Dear colleague,

A storage node discharged by field tunnelling follows a decay law that can be written in closed form, and a single dimensionless number fixes the shape of the curve. I derive the law here, expand it in its limits, locate the crossovers between them, and evaluate the results for a model cell with a germanium channel.

My premises are these. The node has a constant capacitance C_s and is left floating at t = 0 with the voltage V₀. The field in the tunnelling region is F = (V − V_c)/d, where the offset V_c and the positive length d are constants and V₀ > V_c. For every field between zero and the initial field F₀, the current leaving the node is

I = K F² exp(−B/F),   (1)

with positive constants K and B. The charge is continuous, and no other current flows until I add one near the end. I write U = V − V_c, and a subscript 0 on U, F or I marks the initial value. Charge conservation, C_s dV/dt = −I, then reads

dF/dt = −a F² exp(−B/F),   a = K/(C_s d).   (2)

Dimensions settle part of the problem before any integration. The constant B is a field, and a is the inverse of a field times a time. The five quantities F, F₀, B, a and t are built from two independent dimensions, so by Buckingham's theorem the solution is a relation among three dimensionless groups. I choose

u = B/F,   u₀ = B/F₀,   t/τ,   with τ = 1/(aB) = C_s d/(KB).

The matching units of voltage and current are V_B = Bd and I_B = KB². In these units

u = V_B/U,   I = I_B exp(−u)/u²,   τ = C_s V_B/I_B.

A change of C_s or K therefore stretches the time axis and leaves the shape of the curve alone, so these two parameters have no small or large regime of their own. The parameters B, d, V₀ and V_c act on the shape through the one number u₀.

To integrate (2), note that du/dt = −(B/F²) dF/dt = exp(−u)/τ. The factor F² has cancelled, and exp(u) grows at the constant rate 1/τ. Hence

exp(B/F) = exp(B/F₀) + K B t/(C_s d).   (3)

Taking the logarithm gives the form I shall expand:

u = u₀ + ln(1 + t/t₀),   V = V_c + V_B/u,   t₀ = τ exp(u₀).   (4)

The time t₀ has a direct meaning. If the initial current stayed constant, it would remove the charge C_s U₀ in the time t_lin = C_s U₀/I₀ = u₀ τ exp(u₀). So t₀ = t_lin/u₀ is the time in which that current would lower the node by U₀/u₀.

For the germanium cell I need a value of B. I model the leakage as direct tunnelling between two bands with the dispersion E² = E_g²/4 + ħ²k²E_g/(4m_r). Here E is measured from midgap, k is the wave number and E_g is the direct gap. Each band has the edge mass 2m_r, so m_r is the reduced mass. Inside the gap k = iκ, with

κ = (2/ħ) √(m_r/E_g) √(E_g²/4 − E²).

I take the field as uniform along the tunnelling path, so that dx = dE/(qF) with q the elementary charge, and I identify B/F with the WKB exponent 2∫κ dx at zero transverse momentum. The integral of the last square root across the gap is the area of a half circle, πE_g²/8, which gives

B = π √(m_r E_g³)/(2qħ).   (5)

The direct gap of germanium is 0.8 eV, a compiled room-temperature value listed by Waroquiers (2013). With an assumed reduced mass of 0.02 electron masses, (5) gives B = 5.76 MV/cm.

For d, I let the voltage U drop across a gate dielectric of assumed thickness x_ox = 5 nm and assumed relative permittivity ε_ox = 4, with no charge at the interface. Continuity of the electric displacement gives d = x_ox ε_Ge/ε_ox. The static dielectric constant of germanium is ε_Ge = 16.2, a compiled value listed by the Ioffe Institute, so d = 20.25 nm. I further assume C_s = 10 fF, K = 10⁻²⁰ A m²/V² and V_c = 0.2 V, and I write the node to V₀ = 1.2 V. The numbers below rest on these assumed parameters and belong to the model cell. Its scales are

V_B = 11.7 V,   I_B = 0.00332 A,   τ = 3.52 × 10⁻¹¹ s,
F₀ = 0.494 MV/cm,   u₀ = 11.7,
I₀ = 2.10 × 10⁻¹⁰ A,   t₀ = 4.08 × 10⁻⁶ s.

Take the limits of time first. At early times I expand the logarithm in (4), and then the reciprocal of u, in powers of t/t₀:

F/F₀ = 1 − (t/t_lin) [1 − (u₀ + 2) t/(2 t_lin) + …].   (6)

The leading term is a discharge at constant current. The correction inside the bracket would reach 1 at

t_c = 2 t_lin/(u₀ + 2),

which I take as the end of the linear regime. For large u₀ this time approaches 2t₀, and for small u₀ it approaches t_lin. In the model cell t_c = 6.96 × 10⁻⁶ s, while t_lin = 4.75 × 10⁻⁵ s. To measure I₀ from the initial slope, you need a time window short compared with t_c.

At late times I rewrite (4) as u = Λ + ln(1 + t₀/t), with Λ = ln(t/τ). For t ≫ t₀ this gives

F = (B/Λ) [1 − t₀/(Λt) + …].   (7)

The field falls as B divided by the logarithm of time. The written voltage has dropped out of the leading term and survives in the correction, through t₀. Since ln(1 + t₀/t) is positive, the late form V_c + V_B/Λ is an upper bound on the node voltage for t > τ, whatever voltage you write. Here is how the model cell approaches it:

t = 1 × 10⁻⁶ s:   V = 1.182 V,   late form 1.337 V
t = 1 × 10⁻⁵ s:   V = 1.104 V,   late form 1.129 V
t = 1 × 10⁻⁴ s:   V = 0.983 V,   late form 0.985 V
t = 0.01 s:   V = 0.799 V,   late form 0.799 V

In the third line the field lies 0.268 % below B/Λ, and the correction term in (7) predicts 0.274 %.

The current follows from exp(u) = (t + t₀)/τ and I_B τ = C_s V_B:

I = C_s V_B/[u² (t + t₀)].   (8)

On logarithmic axes its slope is d ln I/d ln t = −(1 + 2/u) t/(t + t₀). The current is thus flat at early times and tends to a slope of −1 at late times, with the correction −2/u. Differentiating (3) with respect to the initial field at fixed t gives

∂V/∂V₀ = (u₀/u)² t₀/(t + t₀) = I/I₀.   (9)

A small error in the written voltage shrinks by the same factor as the current.

Now take the limits of B, holding K, C_s, d and F₀ fixed. The time τ diverges as B goes to zero, so I use the time t_q = C_s d/(KF₀) = u₀τ, which is free of B, and put θ = t/t_q. Equation (3) becomes F₀/F = ln[exp(u₀) + u₀θ]/u₀. Expanding for small u₀ at fixed θ,

F₀/F = 1 + θ − u₀ (θ + θ²/2) + ….   (10)

The leading term is the hyperbola F = F₀/(1 + θ), which solves (2) with the exponential replaced by 1. The correction is negative, so a nonzero B slows the decay. For θ ≫ 1 its size relative to the leading term is u₀θ/2 = t/(2τ), so the hyperbola gives way at times of order τ. In agreement with this, (3) shows that for u₀ < 1 the field passes through B at t = τ[e − exp(u₀)], which tends to (e − 1)τ for small u₀.

A node with u₀ ≪ 1 therefore has three stages. It falls linearly for t ≪ t_q, as F ≈ 1/(at) for t_q ≪ t ≪ τ, and as B/Λ for t ≫ τ. The limits of small B and long time do not commute: the product Ft tends to 1/a when B = 0, and it grows without bound for any positive B.

For u₀ ≫ 1 the middle stage is absent, because the linear regime lasts until t is of order t₀. Write L = ln(1 + t/t₀), so that U = U₀/(1 + L/u₀). For L ≪ u₀ the voltage lost is

V₀ − V = (U₀²/V_B) L [1 − L/u₀ + …].   (11)

Once t ≫ t₀, the leading term is a straight line against the logarithm of time, with a loss of (U₀²/V_B) ln 10 per decade. The line bends as L becomes comparable with u₀. At L = u₀ the field has halved, and the time is

t_half = t₀ [exp(u₀) − 1].

This tends to t_q for small u₀ and to τ exp(2u₀) for large u₀. In the model cell it is 0.472 s.

Against the logarithm of time, the voltage (4) of the model cell stays near V₀ = 1.2 V until t approaches t₀, and then falls along a curve that slowly flattens. The leading term of (11), drawn for the same u₀ = 11.7, follows the first bend but overstates the loss as L grows, and reaches V_c at t_half, where the true field has only halved. The late form V_c + V_B/Λ lies above the full curve throughout and merges with it for t ≫ t₀.

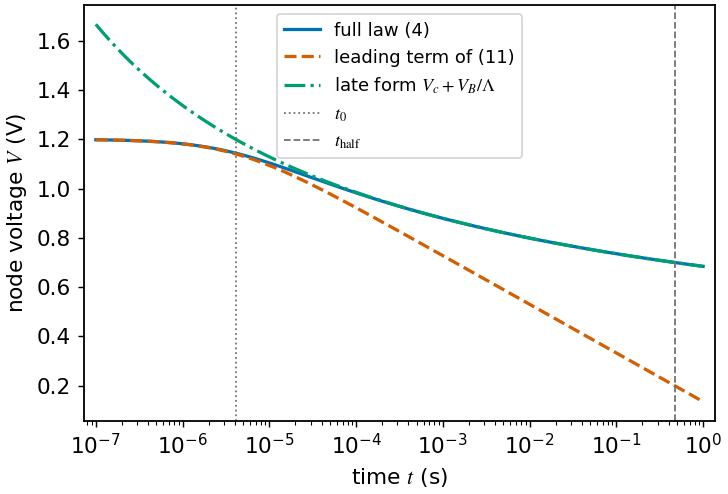

The crossover between small and large B lies at u₀ = 1, and the model cell is on the large side of it. To reach the crossover at fixed d, you would have to write U₀ = 11.7 V, or lower B to 0.494 MV/cm. By (5), the second route would take a reduced mass smaller by a factor of 136 at the same gap. Whether B is small for a memory is a separate question, which the retention time decides.

Let the stored level be readable as long as V stays above a sense level V₁, with V_c < V₁ < V₀. A subscript 1 on U, F, u or I marks the value at that level, and ΔV = V₀ − V₁ is the margin. From (3), the retention time is

t_R = τ [exp(u₁) − exp(u₀)] = t_b [1 − exp(−w)],   (12)

t_b = τ exp(u₁),   w = u₁ − u₀ = V_B ΔV/(U₀U₁).

It diverges as V₁ approaches V_c. With V₁ = 0.8 V, the model cell has u₁ = 19.4, w = 7.77 and t_R = 9.69 ms. Its current at the sense level is I₁ = 3.19 × 10⁻¹⁴ A. By (9), a small writing error has been multiplied by 1.51 × 10⁻⁴ when the node arrives there.

For a small margin put δ = ΔV/U₀, so that w = u₀δ/(1 − δ) and t_R = t₀[exp(w) − 1]. Expanding in δ gives

t_R = (C_s ΔV/I₀) [1 + (u₀ + 2) δ/2 + …].   (13)

The leading term is the charge margin divided by the initial current. For a large margin, w ≫ 1, equation (12) gives t_R ≈ t_b, with the relative correction −exp(−w). Evaluating (8) at the sense level, where t + t₀ = t_b, gives

t_b = C_s V_s/I₁,   V_s = U₁²/V_B.   (14)

In this regime the node behaves as though it had the margin V_s and leaked at the current I₁. In the model cell V_s = 30.9 mV, although ΔV = 400 mV, and the correction exp(−w) is 4.21 × 10⁻⁴.

The crossover between the two margin regimes is w = 1. If you hold V₀ and lower the sense level, it occurs at ΔV = U₀/(u₀ + 1), here 79.0 mV. If you hold V₁ and raise the written level, it occurs at ΔV = U₁/(u₁ − 1), provided u₁ > 1, here 32.5 mV. At that point t_R has reached the fraction 1 − 1/e of t_b, and no written voltage takes it past t_b.

Since the current (1) increases with the field, two constant-current estimates bracket the retention time:

C_s ΔV/I₁ > t_R > C_s ΔV/I₀.

In the model cell the first estimate is too long by a factor of 13.0, and the second is too short by a factor of 509.

The scaling with the remaining parameters also follows from (12). The retention time is proportional to C_s/K in every regime. Small B, small d and a large negative offset V_c all lead to the same limit, u₁ ≪ 1, where expanding both exponentials gives

t_R = [C_s d² ΔV/(K U₀U₁)] [1 + (u₀ + u₁)/2 + …].   (15)

In this limit t_R varies as d² and is independent of B at leading order. Because t_R is the integral of τ exp(u) from u₀ to u₁, and exp(u) > 1, the leading term of (15) is a lower bound for every B. It is 2.73 × 10⁻¹⁰ s for the model cell. The opposite limit, large B or large d at fixed voltages, makes w large and is described by (14).

The logarithmic derivatives connect the two ends. With the voltages and all other parameters held fixed,

S = ∂ ln t_R/∂ ln B = u₁ − 1 + w/[exp(w) − 1],   (16)

∂ ln t_R/∂ ln d = S + 2.

The difference of 2 arises because B and d enter u₀ and u₁ in the same way, while τ is proportional to d/B. For u₁ ≪ 1 the exponent S tends to (u₀ + u₁)/2, and for w ≫ 1 it tends to u₁ − 1. The model cell has S = 18.4, so its local exponent for the dielectric thickness is 20.4. Through (5), at fixed K, the local exponents for the gap and the reduced mass are 3S/2 = 27.7 and S/2 = 9.22. The last of these tells you how strongly my value of t_R depends on the mass I assumed.

A change of V_c shifts both limits of the integral t_R = C_s ∫dU/I, taken from U₁ to U₀, so ∂t_R/∂V_c = C_s (1/I₁ − 1/I₀). With (12) and (14),

∂ ln t_R/∂V_c = (1/V_s) (1 − I₁/I₀)/[1 − exp(−w)].   (17)

For w ≫ 1 this tends to 1/V_s. The voltage that serves as the effective margin is therefore also the local scale on which a rise of the offset lengthens the retention time by a factor e.

I can now say what a small B means for a memory. Require the cell to hold its level for a refresh period T. Written as t_R = (C_s d/K) ∫exp(By) dy, with y = 1/F running from 1/F₀ to 1/F₁, the retention time increases steadily and without bound as B grows. If T exceeds the leading term of (15), there is thus one value B* at which t_R = T, and I call B small when it lies below B*.

For w ≫ 1 the condition is t_b = T. Since τ = C_s d²/(K U₁u₁), it reads

u₁ − ln u₁ = ℓ,   ℓ = ln[T K U₁/(C_s d²)].

For large ℓ, iterating u₁ = ℓ + ln u₁ from the starting value ℓ gives

B* = F₁ [ℓ + ln ℓ + (ln ℓ)/ℓ + …].   (18)

The threshold is thus the field at the sense level multiplied by a factor that depends logarithmically on T, K and C_s. For T = 64 ms the model cell has ℓ = 18.4, and the three terms of (18) give B* = 6.348 MV/cm. Solving t_R = T numerically with the full expression (12) gives 6.347 MV/cm. The germanium model falls short of this by 9.3 % in B, and in consequence by a factor of 6.61 in retention time. Its B is small in this sense, although it is large compared with F₀.

Raising V₀ cannot close that gap, because t_b itself is shorter than T. You can close it by multiplying C_s by 6.61. You can also close it by lowering the sense level to the voltage that (4) gives at time T, which is 0.747 V.

The logarithmic stage ends if a constant leakage current flows as well. Let this current I_g take a second path in parallel with (1), and put γ = I_g/I_B, so that I_g/I = γu² exp(u). The two currents are equal where (u/2) exp(u/2) = 1/(2√γ), that is, at

u_g = 2 W(1/(2√γ)),   (19)

where W is the principal branch of the Lambert function, defined by W(z) exp[W(z)] = z. Tunnelling is the larger current above the voltage V_g = V_c + V_B/u_g and the smaller one below it. If I_g < I₀, tunnelling alone would bring the node to that voltage at t_g = τ[exp(u_g) − exp(u₀)].

For an assumed I_g = 10⁻¹⁵ A, the model cell has u_g = 22.6, V_g = 0.716 V and t_g = 0.228 s. The crossovers t₀ and t_g that bound the logarithmic stage are 4.7 decades apart, and t_R lies between them.

With both paths, du/dt = [exp(−u)/τ] (1 + I_g/I), and the retention time becomes

t_R′ = τ ∫ exp(u) du/[1 + γu² exp(u)],   (20)

taken from u₀ to u₁. For I_g ≪ I₁, I expand the denominator to first order. The correction is −τγ times the integral of u² exp(2u), whose antiderivative is exp(2u)(2u² − 2u + 1)/4. For w ≫ 1 the upper limit dominates, and

t_R′/t_R = 1 − [I_g/(2I₁)] [1 − 1/u₁ + 1/(2u₁²)] + ….   (21)

In the model cell I_g/I₁ = 0.0314. Equation (21) then predicts a shortening of 1.49 %, and numerical integration of (20) gives 1.46 %. In the opposite limit, I_g ≫ I₀, expanding C_s ∫dV/(I_g + I) gives t_R′ = (C_s ΔV/I_g)(1 − Ī/I_g + …), where Ī is the average of (1) over the voltage interval from V₁ to V₀.

For your measurements, the part of the curve where I ≫ I_g obeys (2), which can be rearranged as

ln[−(dV/dt)/U²] = −V_B/U − ln(V_B τ),   (22)

with voltages in volts and times in seconds. With the correct V_c, a plot of the left side against 1/U is a straight line. Its slope gives V_B, its intercept then gives τ, and between the written level and the sense level it falls by w. The replacement of B by λB, d by d/λ and K by K/λ² leaves both V_B and τ unchanged for any positive λ, so no decay curve separates B from d. To obtain B = V_B/d you need an independent value of d, and to obtain K = C_s d²/(V_B τ) you need C_s as well.